# Appendix: Wannier functions and hoppings of the empty lattice

An electron of mass $m$ moves on an infinite line with $H=-(\hbar^2/2m)\,d^2/dx^2$. The potential is zero, and zero is periodic with any period, so a lattice constant $a$ may be imposed and Bloch's theorem applied. Spin enters through the occupation in the last problem.

**Conventions.** The Bloch states are the plane waves $\psi_k(x)=e^{ikx}/\sqrt{2\pi}$, with $\langle\psi_k|\psi_{k'}\rangle=\delta(k-k')$ and energy $\varepsilon(k)=\hbar^2k^2/2m$. The wave number $k$ runs over the whole line (extended zone), and $q\in(-\pi/a,\pi/a]$ is its reduced value, $k=q+2\pi j/a$ with integer $j$. Bands are numbered $p=1,2,\dots$ by increasing energy at fixed $q$, and $B_p$ is the set of $k$ that belongs to band $p$. The Wannier function of band $p$ at site $na$ is

$$w_{p,n}(x)=\sqrt{\frac{a}{2\pi}}\int_{B_p}e^{-ikna}\,\psi_k(x)\,dk ,$$

and the hopping over $n$ sites is $h_p(na)=\langle w_{p,0}|H|w_{p,n}\rangle$. The short forms $w_p=w_{p,0}$ and $h=h_1$ are used below.

## Problem 1. Which plane waves form band $p$?

Show that, apart from isolated points, $B_p$ is the set $(p-1)\pi/a<|k|<p\pi/a$. Then show that the functions $w_{p,n}$ are orthonormal.

**Solution.** Take $0<q<\pi/a$. The plane waves with this reduced wave number have

$$|k|=q,\quad \frac{2\pi}{a}-q,\quad \frac{2\pi}{a}+q,\quad \frac{4\pi}{a}-q,\ \dots$$

These values lie in the successive intervals $(0,\pi/a)$, $(\pi/a,2\pi/a)$, $(2\pi/a,3\pi/a)$ and so on, one in each. Since $\varepsilon(k)$ increases with $|k|$, the $p$-th level at $q$ has $|k|$ in the $p$-th interval. For $-\pi/a<q<0$ the same holds by the reflection $k\to-k$. The remaining values $q=0$ and $q=\pi/a$ give isolated points, which do not contribute to integrals over $k$.

For the overlaps, the delta function removes one of two $k$ integrals:

$$\langle w_{p,n}|w_{p',n'}\rangle=\delta_{pp'}\,\frac{a}{2\pi}\int_{B_p}e^{ik(n-n')a}\,dk .$$

The integrand is unchanged when $k$ is shifted by a multiple of $2\pi/a$. Such shifts carry $B_p$ onto the interval $(-\pi/a,\pi/a)$, covering it once. The integral is therefore $(2\pi/a)\,\delta_{nn'}$, and the functions are orthonormal.

## Problem 2. The Wannier function of the lowest band

Evaluate $w_1(x)$. Find its zeros, its envelope and the probability $P_0$ of finding the electron in the home cell $|x|<a/2$.

**Solution.** With $B_1=(-\pi/a,\pi/a)$,

$$w_1(x)=\frac{\sqrt a}{2\pi}\int_{-\pi/a}^{\pi/a}e^{ikx}\,dk=\sqrt a\,\frac{\sin(\pi x/a)}{\pi x},\qquad w_1(0)=\frac{1}{\sqrt a}.$$

The factor $e^{-ikna}$ replaces $x$ by $x-na$, so $w_{1,n}(x)=w_1(x-na)$. The function vanishes at every lattice site except its own. It obeys $|w_1(x)|\le\sqrt a/(\pi|x|)$, with equality at $x=(j+\tfrac12)a$ for integer $j$. The envelope thus decays as $1/|x|$.

For the home cell put $u=\pi x/a$ and integrate by parts:

$$P_0=\frac2\pi\int_0^{\pi/2}\frac{\sin^2u}{u^2}\,du=\frac2\pi\left[\mathrm{Si}(\pi)-\frac2\pi\right],\qquad \mathrm{Si}(z)=\int_0^z\frac{\sin t}{t}\,dt .$$

The value is $P_0=$ 0.774, whatever the lattice constant.

## Problem 3. The divergent second moment

Compute $I(X)=\int_{-X}^{X}x^2\,w_1(x)^2\,dx$ and let $X\to\infty$. Can another choice of the phases of the Bloch states make $\langle x^2\rangle$ finite?

**Solution.** The factor $x^2$ cancels the square of the envelope:

$$I(X)=\frac{a}{\pi^2}\int_{-X}^{X}\sin^2\frac{\pi x}{a}\,dx=\frac{a}{\pi^2}\left[X-\frac{a}{2\pi}\sin\frac{2\pi X}{a}\right].$$

This grows linearly with $X$, so $\langle x^2\rangle$ diverges although $w_1$ is normalised.

Now replace $\psi_k$ by $e^{i\varphi(k)}\psi_k$ with any real function $\varphi$. The new Wannier function $w$ has the Fourier transform

$$\tilde w(k)=\frac{1}{\sqrt{2\pi}}\int_{-\infty}^{\infty} w(x)\,e^{-ikx}\,dx=\begin{cases}\sqrt{a/2\pi}\;e^{i\varphi(k)}, & k\in B_1,\\ 0, & \text{otherwise.}\end{cases}$$

Suppose that $\langle x^2\rangle$ were finite. The Cauchy–Schwarz inequality would give

$$\left(\int_{-\infty}^{\infty}|w|\,dx\right)^2\le\int_{-\infty}^{\infty}\frac{dx}{1+x^2/a^2}\int_{-\infty}^{\infty}\left(1+\frac{x^2}{a^2}\right)|w|^2dx=\pi a\left(1+\frac{\langle x^2\rangle}{a^2}\right),$$

so $w$ would be absolutely integrable. The Fourier transform of an absolutely integrable function is continuous. But $|\tilde w|$ jumps from $\sqrt{a/2\pi}$ to zero at $k=\pm\pi/a$, and no phase removes a jump of the modulus. Hence $\langle x^2\rangle$ diverges for every choice of phases.

The jump reflects the missing gap. At $q=\pi/a$ the first and second bands touch, and the lowest Bloch state changes there from $e^{i\pi x/a}$ to the different state $e^{-i\pi x/a}$.

## Problem 4. Hoppings of the lowest band

Find $h(0)$ and $h(na)$ for $n\neq0$.

**Solution.** $H$ is diagonal in $k$, so

$$h(na)=\frac{a}{2\pi}\int_{-\pi/a}^{\pi/a}\frac{\hbar^2k^2}{2m}\,e^{-ikna}\,dk=\frac{\hbar^2}{2ma^2}\,\frac1\pi\int_0^\pi u^2\cos(nu)\,du ,$$

where $u=ka$ and the odd part has dropped out. For $n=0$ the integral is $\pi^3/3$. For $n\ne0$ an antiderivative is

$$G_n(u)=\frac{u^2\sin nu}{n}+\frac{2u\cos nu}{n^2}-\frac{2\sin nu}{n^3}.$$

Between the limits it gives $2\pi(-1)^n/n^2$. Therefore

$$\boxed{h(0)=\frac{\pi^2\hbar^2}{6ma^2},\qquad h(na)=(-1)^n\,\frac{\hbar^2}{ma^2n^2}\quad(n\neq0).}$$

The on-site energy $h(0)$ is the mean of $\varepsilon(k)$ over the band. The hoppings alternate in sign and fall off as $1/n^2$. The phases of Problem 3 do not alter them, because $e^{i\varphi(k)}$ meets its complex conjugate at the same $k$.

## Problem 5. Higher bands

Extend the Wannier function and the hoppings to band $p$.

**Solution.** The set $B_p$ is the interval $|k|<p\pi/a$ without the interval $|k|<(p-1)\pi/a$, up to isolated points. Subtracting two integrals of the type in Problem 2 gives

$$w_p(x)=\frac{\sqrt a}{\pi x}\left[\sin\frac{p\pi x}{a}-\sin\frac{(p-1)\pi x}{a}\right]=\frac{2\sqrt a}{\pi x}\,\sin\frac{\pi x}{2a}\,\cos\frac{(2p-1)\pi x}{2a}.$$

The envelope again carries the factor $1/|x|$. The argument of Problem 3 applies with $B_p$ in place of $B_1$, since $|\tilde w|$ jumps at the edges of $B_p$ too. The second moment diverges in every band.

The hoppings follow from the antiderivative $G_n$ taken between $(p-1)\pi$ and $p\pi$:

$$h_p(0)=\frac{\pi^2\hbar^2}{6ma^2}\,(3p^2-3p+1),$$

$$h_p(na)=\frac{\hbar^2}{ma^2n^2}\,(-1)^{pn}\left[p-(p-1)(-1)^n\right]\quad(n\neq0).$$

For even $n$ the product of sign and bracket is $1$ in every band. For odd $n$ it is $(-1)^p(2p-1)$. The nearest-neighbour hopping is thus negative in odd bands and positive in even bands, and its size grows as $2p-1$. Setting $p=1$ returns the result of Problem 4. Matrix elements of $H$ between Wannier functions of different bands vanish, because the sets $B_p$ share no $k$.

## Problem 6. From the hoppings back to the band

Let the hoppings of the lowest band be cut off after $M$ neighbours,

$$E_M(k)=h(0)+2\sum_{n=1}^{M}h(na)\cos(nka).$$

Show that $E_M$ converges to $\varepsilon(k)$ for $|k|\le\pi/a$, and bound the error. Then examine the curvature at $k=0$.

**Solution.** By Problem 4 the $h(na)$ are the Fourier coefficients of $\varepsilon(k)$, continued periodically from $|k|\le\pi/a$. The continued function is continuous, because $\varepsilon(\pi/a)=\varepsilon(-\pi/a)$. The coefficients are absolutely summable, so the series converges uniformly to this function. The neglected terms obey

$$|\varepsilon(k)-E_M(k)|\le\frac{2\hbar^2}{ma^2}\sum_{n>M}\frac1{n^2}<\frac{2\hbar^2}{ma^2M},$$

where the last step compares the sum with $\int_M^\infty dy/y^2$.

The rise from the zone centre to the zone edge contains the odd neighbours alone:

$$D_M=E_M(\pi/a)-E_M(0)=\frac{4\hbar^2}{ma^2}\sum_{\substack{n\le M\\ n\ \mathrm{odd}}}\frac1{n^2}\;\longrightarrow\;\frac{\pi^2\hbar^2}{2ma^2}.$$

With nearest neighbours alone the rise is the fraction $8/\pi^2$ of its limit.

The curvature behaves differently. Two derivatives multiply each term by $-n^2a^2$, which cancels the decay of the hoppings:

$$E_M''(0)=-\frac{2\hbar^2}{m}\sum_{n=1}^{M}(-1)^n=\begin{cases}2\hbar^2/m,& M\ \text{odd},\\ 0,& M\ \text{even}.\end{cases}$$

The free-electron value $\hbar^2/m$ is the average of the two and is reached for no $M$. An odd cutoff gives the effective mass $\hbar^2/E_M''(0)=m/2$, and an even cutoff gives no quadratic term at all. Convergence of the energies does not imply convergence of the effective mass.

The plot below shows the rise $E_M(k)-E_M(0)$ in units of $\hbar^2/ma^2$ for $M=1$, 2 and 3, together with the free-electron parabola $\varepsilon(k)$. Near $k=0$ the curves with odd $M$ rise more steeply than the parabola, while the curve with $M=2$ starts flat. At the zone edge the curves for $M=1$ and $M=2$ meet, and the third neighbour brings the rise closer to the free-electron value.

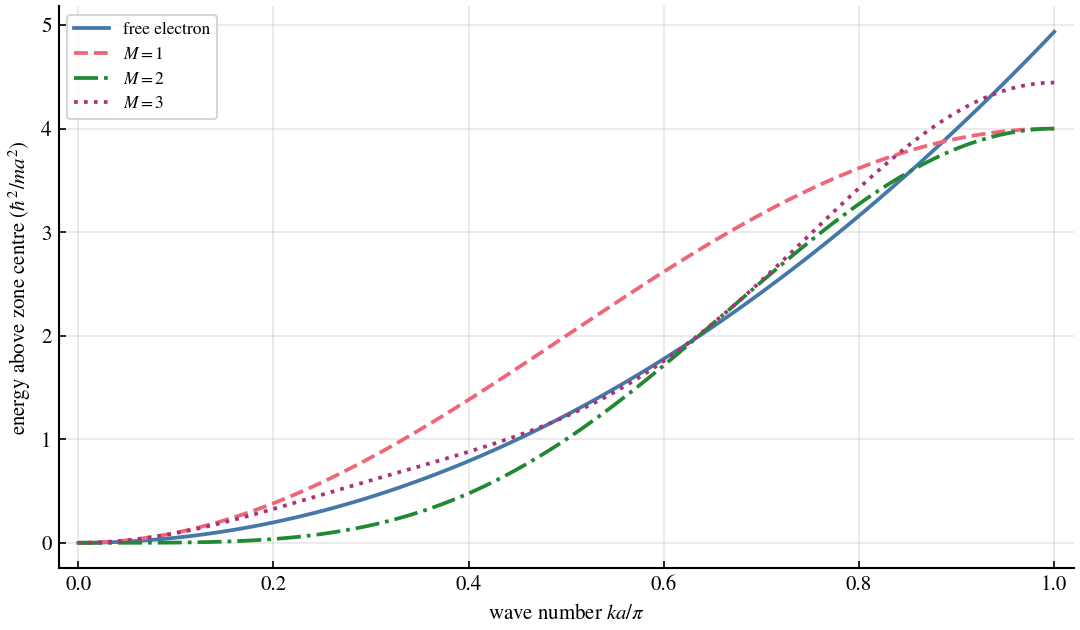

## Problem 7. A model sodium chain

A model sodium chain has an assumed lattice constant $a=$ 3.7 Å. The model further assumes zero potential, one mobile electron per atom, no interaction between electrons and twofold spin degeneracy. Find the hoppings, the Fermi energy and the effect of a cutoff on the occupied part of the band. How many neighbours guarantee an error below 10 meV at every $k$ in the zone? How does the truncated second moment grow?

**Solution.** The energy scale is $\hbar^2/(ma^2)=$ 0.557 eV. Problem 4 then gives:

| Matrix element | Value (eV) |
|---|---|
| $h(0)$ | 0.916 |
| $h(a)$ | −0.557 |
| $h(2a)$ | 0.139 |
| $h(3a)$ | −0.0618 |

*Filling.* The occupied states $|k|<k_F$ hold $2\cdot 2k_F\,a/2\pi$ electrons per site at zero temperature. Setting this equal to one gives $k_F=\pi/2a$, half of the lowest band. The Fermi energy, measured from the band bottom, is

$$E_F=\frac{\hbar^2k_F^2}{2m}=\frac{\pi^2\hbar^2}{8ma^2},$$

which is 0.687 eV. The full band is 2.75 eV wide.

*Cutoff.* The occupied depth in the truncated model is

$$O_M=E_M(k_F)-E_M(0)=2\sum_{n=1}^{M}h(na)\left[\cos\frac{n\pi}{2}-1\right].$$

The bracket equals $-1$ for odd $n$, $-2$ for $n=2,6,\dots$ and $0$ for $n=4,8,\dots$. Together with $D_M$ from Problem 6 this gives:

| Neighbours kept | $D_M$ (eV) | $O_M$ (eV) |
|---|---|---|
| $M=1$ | 2.23 | 1.11 |
| $M=2$ | 2.23 | 0.557 |
| $M=3$ | 2.47 | 0.680 |
| $M\to\infty$ | 2.75 | 0.687 |

The nearest-neighbour model makes the occupied band too deep by the factor $16/\pi^2$. The second neighbour overcorrects, and the third brings the depth to within 0.93 percent of $E_F$. The full width at $M=3$ is still short by 9.9 percent.

*Guaranteed accuracy.* The bound of Problem 6 lies at or below the required error when $M\ge 2\hbar^2/(ma^2\,\delta)$, with $\delta=$ 10 meV. The smallest such integer is $M=$ 112. This number is sufficient by the bound, which does not use the alternating signs.

*Spread.* For $X=La$ with integer $L$ the sine in $I(X)$ vanishes, and

$$\sqrt{I(La)}=\frac{a\sqrt L}{\pi}.$$

The result is 11.8 Å for $L=$ 100 and 118 Å for $L=$ 10000. The truncated spread thus depends on the chosen window and has no limit, while the probability in the home cell stays at 0.774. In this model the Wannier function is concentrated on its atom, yet its second moment is infinite.